## Appendix: Source impedance from three load powers

**Problem.** At 2 GHz a model GaN power transistor, held at fixed drive, is represented at its output by a linear source with open-circuit voltage $V$ and impedance $Z_s=R_s+jX_s$, $R_s>0$. Neither depends on the load. Three loads $Z_k=R_L+jX_k$ with $R_L=$ 10 Ω receive the powers below. The readings are made up for this exercise and rounded to the digits shown.

| $k$ | $X_k$ (Ω) | $P_k$ (mW) |
|---|---|---|
| $-$ | −10 | 113.6 |
| $0$ | 10 | 197.9 |
| $+$ | 30 | 103.8 |

The powers have independent relative standard uncertainties of 1 %; the load impedances are taken as exact. Find $R_s$, $X_s$ and the available power $P_{av}$, with their uncertainties.

**Power fraction.** Phasors are rms values with time factor $e^{j\omega t}$. For a load $Z_L=R_L+jX_L$, $R_L>0$, the power-wave reflection is

$$\Gamma=\frac{Z_L-Z_s^*}{Z_L+Z_s}.$$

Its numerator is $R_L-R_s+j(X_L+X_s)$ and its denominator is $R_L+R_s+j(X_L+X_s)$. The reactive terms cancel in the difference of squared moduli, so

$$1-|\Gamma|^2=\frac{4R_sR_L}{|Z_s+Z_L|^2}.$$

The delivered power is therefore

$$P=\frac{|V|^2R_L}{|Z_s+Z_L|^2}=P_{av}\left(1-|\Gamma|^2\right),\qquad P_{av}=\frac{|V|^2}{4R_s}.$$

It reaches its maximum $P_{av}$ at $\Gamma=0$, that is, at $Z_L=Z_s^*$.

**Inversion.** The reactances are equally spaced, $X_\pm=X_0\pm D$. Set $u=X_s+X_0$, $S=R_s+R_L$ and $y_k=R_L/P_k$. Then

$$y_0=\frac{S^2+u^2}{|V|^2},\qquad y_\pm=\frac{S^2+(u\pm D)^2}{|V|^2}.$$

With $A=y_++y_--2y_0$ and $B=y_+-y_-$,

$$|V|^2=\frac{2D^2}{A},\qquad u=\frac{DB}{2A},\qquad S=\sqrt{\frac{2D^2y_0}{A}-u^2}.$$

The positive root follows from $R_s+R_L>0$.

The delivered power peaks at $X_L=-X_s$, slightly below the middle reactance $X_0$, and falls off on both sides. The curve is computed from the inferred source with $R_L$ fixed at 10 Ω; it passes through all three readings because they determine its three parameters exactly.

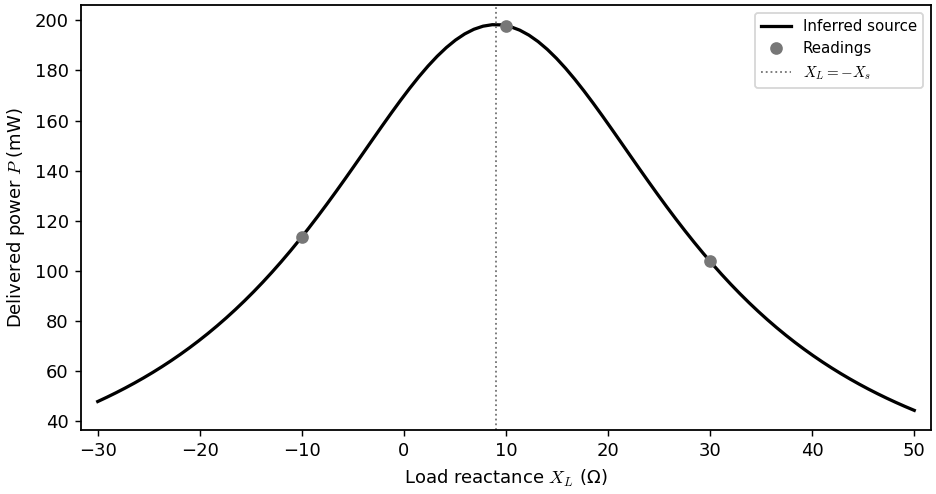

**Errors.** Let $\epsilon_k=dP_k/P_k$, so $dy_k=-y_k\epsilon_k$. Differentiation gives

$$du=\frac{D\,dB-2u\,dA}{2A},$$

$$2S\,dS+2u\,du=\frac{2D^2dy_0-(S^2+u^2)\,dA}{A}.$$

Write $q_k=|V|^2y_k$, so that $y_k/A=q_k/2D^2$. To first order, $dX_s=\sum a_k\epsilon_k$, $dR_s=\sum b_k\epsilon_k$ and $dP_{av}/P_{av}=\sum c_k\epsilon_k$, with

$$a_0=-\frac{uq_0}{D^2},\qquad a_\pm=\frac{(2u\mp D)q_\pm}{4D^2},$$

$$b_0=-\frac{(D^2+S^2-u^2)q_0}{2SD^2},\qquad b_\pm=\frac{(S^2-u^2\pm uD)q_\pm}{4SD^2},$$

$$c_0=-\frac{q_0}{D^2}-\frac{b_0}{R_s},\qquad c_\pm=\frac{q_\pm}{2D^2}-\frac{b_\pm}{R_s}.$$

For independent errors of equal relative size $r$, the standard uncertainties of $X_s$, $R_s$ and $\ln P_{av}$ are $r\sqrt{\sum a_k^2}$, $r\sqrt{\sum b_k^2}$ and $r\sqrt{\sum c_k^2}$.

A calibration factor common to all three powers multiplies $A$, $B$ and $y_0$ equally. It leaves $Z_s$ unchanged and passes in full into $P_{av}$.

**Answer.**

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $R_s$ (Ω) | 12.01 | 0.30 |
| $X_s$ (Ω) | -9.00 | 0.16 |
| $P_{av}$ (mW) | 200.0 | 1.7 |

The negative $X_s$ makes the source capacitive. Its conjugate match is a resistance $R_s$ in series with an inductance $-X_s/\omega=$ 0.716 nH, whose standard uncertainty is 0.012 nH.